# Appendix: Bimagnon intensity in La₂NiO₄ and the zeros of the scattering operator

## A.1 Model, unknowns and data

A NiO₂ plane of La₂NiO₄ is modelled as a square lattice of $N$ spins $S=1$ with antiferromagnetic exchange $J$ between nearest neighbours,

$$H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,\qquad J>0 .$$

Each bond is counted once in $H$. The lattice constant is the unit of length, so that wave vectors are pure numbers. The plane is in its ground state $|0\rangle$, which has Néel order.

In resonant inelastic X-ray scattering with an indirect process, the core hole on site $i$ changes the superexchange on the bonds that end on $i$. The change on a nearest-neighbour bond is proportional to $J$. The core hole may also induce an exchange with the second neighbours, across the diagonals of the squares, whose strength is $\rho$ times the change on a nearest-neighbour bond. To first order in this perturbation the photon transfers momentum $\mathbf q$ through the operator

$$O_{\mathbf q}=J\sum_i e^{i\mathbf q\cdot\mathbf r_i}\Big[\sum_{\boldsymbol\delta}\mathbf S_i\cdot\mathbf S_{i+\boldsymbol\delta}+\rho\sum_{\mathbf d}\mathbf S_i\cdot\mathbf S_{i+\mathbf d}\Big],$$

where $\boldsymbol\delta$ runs over the four nearest neighbours and $\mathbf d$ over the four second neighbours. The resonance denominators are taken as constant over the energy-loss window. The inelastic weight per site is the pure number

$$W(\mathbf q)=\frac{1}{NJ^2}\sum_{f\neq 0}|\langle f|O_{\mathbf q}|0\rangle|^2 ,$$

and the counts collected in the window are

$$C(\mathbf q)=B+A\,W(\mathbf q).$$

The background $B$ is the same at all momenta and flat in energy. The amplitude $A$ contains the strength of the core-hole perturbation and the efficiency of the instrument. The unknowns are $B$, $A$, $J$ and $\rho^2$.

The following readings were made for this exercise and rounded as data are. The window runs from 40 to 320 meV energy loss and leaves out the elastic line. Its centre is $E_c=$ 180 meV. Counts have Poisson errors, so that the variance of a count is estimated by the count itself.

| Momentum | Symbol | Counts | Standard error |
|---|---|---|---|
| $(0,0)$ | $C_0$ | 318 | 18 |
| $\mathbf Q=(\pi,\pi)$ | $C_Q$ | 198 | 14 |
| $\mathbf X=(\pi,0)$ | $C_X$ | 1240 | 35 |

At $\mathbf X$ the mean energy loss of all counts in the window, background included, is $\bar E=$ 197 meV, with a standard error $\sigma_E=$ 2 meV. The errors of the four readings are independent.

## A.2 The zeros of the nearest-neighbour operator

First let $\rho=0$. A bond between $\mathbf r_i$ and $\mathbf r_i+\boldsymbol\delta$ enters $O_{\mathbf q}$ twice, once from each end. Its coefficient is

$$J\left(e^{i\mathbf q\cdot\mathbf r_i}+e^{i\mathbf q\cdot(\mathbf r_i+\boldsymbol\delta)}\right)=2J\cos\!\left(\tfrac12\mathbf q\cdot\boldsymbol\delta\right)e^{i\mathbf q\cdot(\mathbf r_i+\boldsymbol\delta/2)} .$$

At $\mathbf q=0$ every coefficient is $2J$, hence $O_0=2H$. The ground state is an eigenstate of $H$, so $O_0$ connects it to no other energy and the inelastic weight vanishes. At $\mathbf q=\mathbf Q$ the phase $\mathbf q\cdot\boldsymbol\delta$ is $\pm\pi$ for each $\boldsymbol\delta$. Every coefficient is then zero, and the operator itself vanishes. The first zero thus comes from a conservation law, the second from a cancellation on each bond. Neither argument uses an approximation for the ground state.

The second-neighbour term changes both arguments. At $\mathbf q=0$ it adds $2\rho J$ times the sum of $\mathbf S_i\cdot\mathbf S_j$ over diagonal bonds, which is not part of $H$. At $\mathbf Q$ the two ends of a diagonal bond have the same phase, so that its coefficient does not cancel. Whether inelastic weight follows is decided by the matrix elements.

## A.3 Matrix elements for two magnons

The spins are expanded in Holstein–Primakoff bosons up to second order. On one sublattice $S^z_i=S-c_i^\dagger c_i$. On the other the spin axes are rotated by $\pi$ about the $x$ axis, after which the same bosons $c_i$ serve on all sites and the full Brillouin zone applies. With $n_i=c_i^\dagger c_i$, a nearest-neighbour bond becomes

$$\mathbf S_i\cdot\mathbf S_j\to -S^2+S\,(n_i+n_j+c_ic_j+c_i^\dagger c_j^\dagger),$$

and a second-neighbour bond, which joins parallel spins, becomes

$$\mathbf S_i\cdot\mathbf S_j\to S^2-S\,(n_i+n_j-c_i^\dagger c_j-c_j^\dagger c_i).$$

Let $z=4$ and

$$\gamma_{\mathbf k}=\tfrac12(\cos k_x+\cos k_y),\qquad \eta_{\mathbf k}=\cos k_x\cos k_y .$$

With the column $\Psi_{\mathbf k}=(c_{\mathbf k},c^\dagger_{-\mathbf k})^T$, and up to constants,

$$H=\frac{zJS}{2}\sum_{\mathbf k}\Psi^\dagger_{\mathbf k}\begin{pmatrix}1&\gamma_{\mathbf k}\\ \gamma_{\mathbf k}&1\end{pmatrix}\Psi_{\mathbf k}.$$

For the scattering operator write $\mathbf k'=\mathbf k+\mathbf q$. The Fourier sums give

$$O_{\mathbf q}=\frac{zJS}{2}\sum_{\mathbf k}\Psi^\dagger_{\mathbf k'}\begin{pmatrix}G&s\\ s&G\end{pmatrix}\Psi_{\mathbf k},$$

$$s=\gamma_{\mathbf k}+\gamma_{\mathbf k'},\qquad G=1+\gamma_{\mathbf q}-\rho\,(1+\eta_{\mathbf q}-\eta_{\mathbf k}-\eta_{\mathbf k'}).$$

The Bogoliubov transformation is

$$c_{\mathbf k}=\cosh\theta_{\mathbf k}\,\alpha_{\mathbf k}-\sinh\theta_{\mathbf k}\,\alpha^\dagger_{-\mathbf k},\qquad \tanh2\theta_{\mathbf k}=\gamma_{\mathbf k}.$$

It makes $H$ diagonal, with magnon energies

$$\omega_{\mathbf k}=zJS\,\varepsilon_{\mathbf k},\qquad \varepsilon_{\mathbf k}=\sqrt{1-\gamma_{\mathbf k}^2}=\frac{1}{\cosh2\theta_{\mathbf k}} .$$

Applied to the matrix of $O_{\mathbf q}$, the same transformation gives the part that creates two magnons,

$$O_{\mathbf q}|0\rangle\to zJS\sum_{\mathbf k}m_{\mathbf k}\,\alpha^\dagger_{\mathbf k'}\alpha^\dagger_{-\mathbf k}|0\rangle,$$

$$m_{\mathbf k}=\tfrac12\left[s\cosh(\theta_{\mathbf k}+\theta_{\mathbf k'})-G\sinh(\theta_{\mathbf k}+\theta_{\mathbf k'})\right].$$

Each pair occurs twice in the sum, at $\mathbf k$ and at $-\mathbf k-\mathbf q$, with equal $m$. Two equal terms add to an amplitude $2m$ and a squared norm $4m^2$, which is twice the sum of the two values of $m^2$. With $\langle\cdot\rangle$ for the average over the Brillouin zone,

$$W(\mathbf q)=2z^2S^2\langle m_{\mathbf k}^2\rangle .$$

## A.4 What each momentum measures

**The point $\mathbf Q$.** Here $\gamma_{\mathbf k'}=-\gamma_{\mathbf k}$, so $s=0$ and $\theta_{\mathbf k'}=-\theta_{\mathbf k}$. The argument of the hyperbolic sine is zero, and $m_{\mathbf k}=0$ for any $\rho$. The second-neighbour term survives as an operator but creates no magnon pair at this order. The reading $C_Q$ therefore gives the background alone.

**The point $(0,0)$.** Here $s=2\gamma_{\mathbf k}$ and $G=2-2\rho(1-\eta_{\mathbf k})$. The part without $\rho$ is $\gamma_{\mathbf k}\cosh2\theta_{\mathbf k}-\sinh2\theta_{\mathbf k}=0$, in agreement with $O_0=2H$. What is left is

$$m_{\mathbf k}=\rho\,(1-\eta_{\mathbf k})\frac{\gamma_{\mathbf k}}{\varepsilon_{\mathbf k}},\qquad W(0)=2z^2S^2\rho^2w_2,\qquad w_2=\left\langle\frac{(1-\eta_{\mathbf k})^2\gamma_{\mathbf k}^2}{\varepsilon_{\mathbf k}^2}\right\rangle .$$

Counts above the background at zero momentum thus measure $\rho^2$.

**The point $\mathbf X$.** Here $\eta_{\mathbf q}=-1$ and $\eta_{\mathbf k'}=-\eta_{\mathbf k}$, so the factor of $\rho$ in $G$ vanishes. In real space the two ends of each diagonal bond have opposite phases. With $\gamma_{\mathbf q}=0$ one has $G=1$ and $s=\cos k_y$. The identities

$$\cosh^2(\theta+\theta')=\frac12\left[\frac{1+\gamma\gamma'}{\varepsilon\varepsilon'}+1\right],\qquad \sinh2(\theta+\theta')=\frac{\gamma+\gamma'}{\varepsilon\varepsilon'}$$

then turn $m^2$ into an algebraic function,

$$m_{\mathbf k}^2=\frac18\left[\cos^2k_y-1+\frac{(1+\cos^2k_y)(1+\gamma\gamma')-2\cos^2k_y}{\varepsilon\varepsilon'}\right].$$

Unprimed quantities belong to $\mathbf k$ and primed ones to $\mathbf k+\mathbf X$, with $\gamma'=\frac12(\cos k_y-\cos k_x)$. For numerical integration the energies are best written in half angles,

$$\varepsilon^2=\left(\sin^2\tfrac{k_x}{2}+\sin^2\tfrac{k_y}{2}\right)\left(\cos^2\tfrac{k_x}{2}+\cos^2\tfrac{k_y}{2}\right),$$

and $\varepsilon'^2$ follows by exchanging $\sin^2(k_x/2)$ and $\cos^2(k_x/2)$. This form avoids the subtraction of nearly equal numbers near $\gamma=\pm1$.

Two averages are needed at $\mathbf X$: the weight $w=\langle m^2\rangle$ and the mean pair energy in units of $zJS$,

$$\kappa=\frac{\langle m^2(\varepsilon+\varepsilon')\rangle}{\langle m^2\rangle}.$$

The integrals give $w=$ 0.02633, $\kappa=$ 1.647 and $w_2=$ 0.1453. They contain no parameter of the material.

## A.5 Inversion

The background is $B=C_Q$, and the signal at $\mathbf X$ is $C_s=C_X-C_Q=$ 1042 counts. A flat background has its mean energy at the window centre. The sum of the energies of all counts is therefore $C_X\bar E=C_sE_s+C_QE_c$, where $E_s$ is the mean energy of the magnon pairs. Hence

$$E_s=\frac{C_X\bar E-C_QE_c}{C_X-C_Q},\qquad J=\frac{E_s}{zS\kappa}.$$

The readings give $E_s=$ 200.2 meV and

$$J=\text{ }$$ 30.4 meV.

The amplitude and the second-neighbour ratio follow from the two signals,

$$A=\frac{C_s}{2z^2S^2w},\qquad \rho^2=\frac{w}{w_2}\,\frac{C_0-C_Q}{C_X-C_Q}.$$

The result is $A=$ 1240 counts per unit of $W$ and $\rho^2=$ 0.0209, so that $|\rho|=$ 0.144. The amplitude cancels from $\rho^2$, so no calibration of the instrument is needed for it. The sign of $\rho$ remains open, because $C_Q$ and $C_X$ do not depend on $\rho$ and $C_0$ depends on its square.

The plot below shows the counts that the model gives at the three momenta as $\rho$ varies, with $B$ and $A$ held at their inferred values of 198 and 1240 counts. Only the counts at $(0,0)$ change: they rise from the background as a parabola, which meets the reading $C_0$ at two values of $\rho$ with opposite signs.

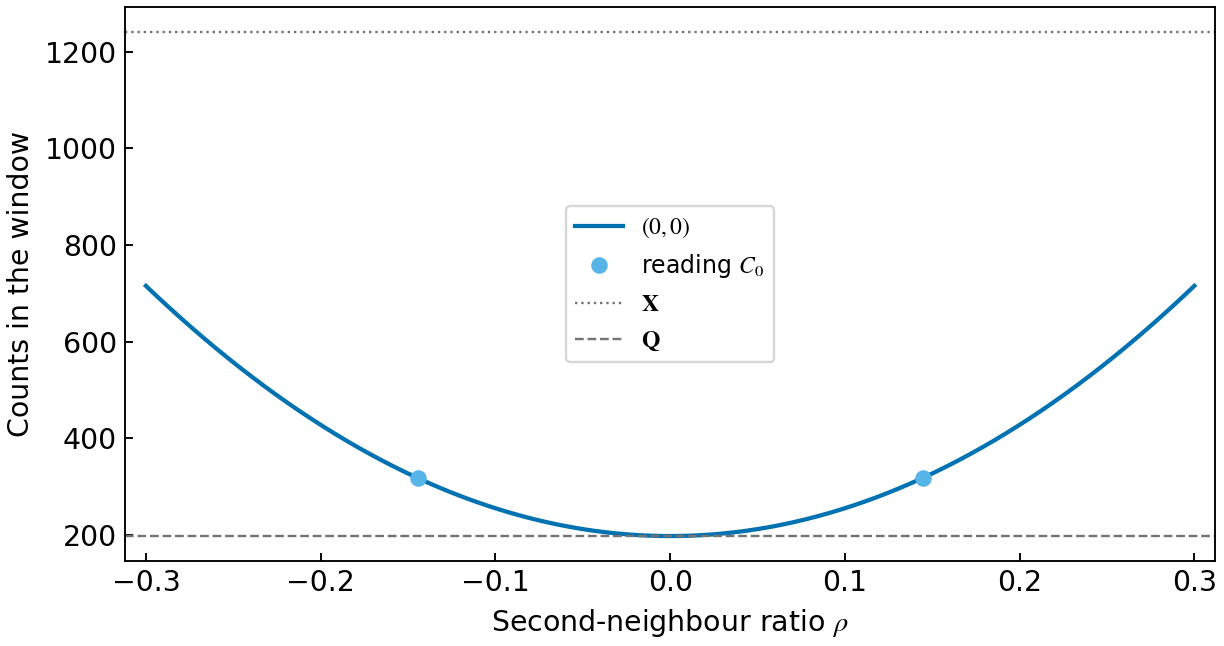

## A.6 How the errors carry through

**Exchange.** The differential of $E_s$ is

$$dE_s=\frac{C_X\,d\bar E+(\bar E-E_s)\,dC_X+(E_s-E_c)\,dC_Q}{C_s}.$$

The balance of energies gives $C_X(\bar E-E_s)=-C_Q(E_s-E_c)$. With Poisson variances for the counts this leads to

$$\sigma^2(E_s)=\frac{1}{C_s^2}\left[C_X^2\sigma_E^2+(E_s-E_c)^2\,C_Q\left(1+\frac{C_Q}{C_X}\right)\right],\qquad \frac{\sigma(J)}{J}=\frac{\sigma(E_s)}{E_s}.$$

The first term contributes 2.4 meV to $\sigma(E_s)$ and the second 0.29 meV; they add in squares. The error of $J$ is 0.36 meV, and most of it comes from the reading of the mean energy. Background subtraction enlarges that reading error by the factor $C_X/C_s=$ 1.19. The counting errors enter through $E_s-E_c$ and would drop out if the window were centred on the signal.

**Amplitude.** Since $w$ is a fixed number,

$$\frac{\sigma(A)}{A}=\frac{\sqrt{C_X+C_Q}}{C_X-C_Q},$$

which is 3.6 percent. The amplitude and the exchange share the readings $C_X$ and $C_Q$, so their errors are correlated. From the differentials,

$$\mathrm{cov}(C_s,E_s)=-\frac{2C_Q(E_s-E_c)}{C_s}.$$

It is negative here because the signal lies above the window centre. The correlation coefficient of $A$ and $J$ is −0.085.

**Second-neighbour ratio.** Differentiation of $\ln\rho^2$ gives

$$\frac{\sigma^2(\rho^2)}{\rho^4}=\frac{C_0}{(C_0-C_Q)^2}+\frac{C_X}{(C_X-C_Q)^2}+C_Q\left[\frac{1}{C_0-C_Q}-\frac{1}{C_X-C_Q}\right]^2 .$$

The bracket is a difference because $C_Q$ is subtracted from both signals. The result is $\sigma(\rho^2)=$ 0.0038. To first order $\sigma(|\rho|)=\sigma(\rho^2)/(2|\rho|)=$ 0.013.

The evidence that $\rho$ differs from zero rests on $C_0-C_Q$. This difference is 5.3 times its standard error $\sqrt{C_0+C_Q}$. Within the model, the zero at $(0,0)$ is filled while the one at $\mathbf Q$ stays empty.

| Parameter | Value | Standard error |
|---|---|---|
| $B$ (counts) | 198 | 14 |
| $A$ (counts) | 1240 | 45 |
| $J$ (meV) | 30.4 | 0.36 |
| $\lvert\rho\rvert$ | 0.144 | 0.013 |

## A.7 Does the window hold the signal?

The inversion uses the full weight at $\mathbf X$ and at $(0,0)$. This premise can be checked with the inferred exchange.

At $\mathbf X$ one has $\varepsilon^2+\varepsilon'^2=2-\frac12(\cos^2k_x+\cos^2k_y)\geq1$, hence $\varepsilon+\varepsilon'\geq1$. Neither energy exceeds one, so the pairs lie between $zJS$ and $2zJS$. With the inferred $J$ these limits are 122 and 243 meV, both inside the window.

At $(0,0)$ the pair energy $2\omega_{\mathbf k}$ starts at zero, and pairs below the lower edge $E_{\rm lo}$ of the window are lost. They have $\varepsilon_{\mathbf k}<e_0$ with $e_0=E_{\rm lo}/(2zJS)$. Their weight can be bounded:

1. From $1-\cos k_x\cos k_y=(1-\cos k_x)+\cos k_x(1-\cos k_y)$ follows $1-\eta_{\mathbf k}\leq2(1-\gamma_{\mathbf k})$. A shift by $\mathbf Q$ gives the same with $-\gamma_{\mathbf k}$, so $1-\eta_{\mathbf k}\leq2(1-|\gamma_{\mathbf k}|)$.
2. The integrand of $w_2$ is then at most $4\gamma_{\mathbf k}^2\varepsilon_{\mathbf k}^2/(1+|\gamma_{\mathbf k}|)^2$, which is at most $\varepsilon_{\mathbf k}^2$ and in the lost region below $e_0^2$.
3. In that region $1-|\gamma_{\mathbf k}|<e_0^2$. Near $\mathbf k=0$ this reads $\sin^2(k_x/2)+\sin^2(k_y/2)<e_0^2$. Since $\sin(|k|/2)\geq|k|/\pi$ for $|k|\leq\pi$, the region lies in a disc of radius $\pi e_0$. A second disc of the same size surrounds $\mathbf Q$.

The two discs cover at most the fraction $\pi e_0^2/2$ of the zone, and the lost part of $w_2$ is at most $\pi e_0^4/2$. With the inferred $J$ this is 0.79 percent of $w_2$, less than the relative error of $\rho^2$, which is 18 percent.

## A.8 The cost of assuming both zeros

Suppose the analysis had set $\rho=0$ from the start. Both $C_0$ and $C_Q$ would then count as background, and their mean $B'=\frac12(C_0+C_Q)=$ 258 would replace $C_Q$. The mean pair energy becomes

$$E_s'=\frac{C_X\bar E-B'E_c}{C_X-B'},$$

and the exchange comes out as 30.6 meV. The shift from the earlier value is 0.19 meV. The amplitude falls by the fraction $(B'-C_Q)/(C_X-C_Q)$, or 5.8 percent. The two readings at the zeros therefore have separate tasks: $C_Q$ fixes the background, and $C_0$ tests whether the core hole acts on nearest-neighbour bonds alone.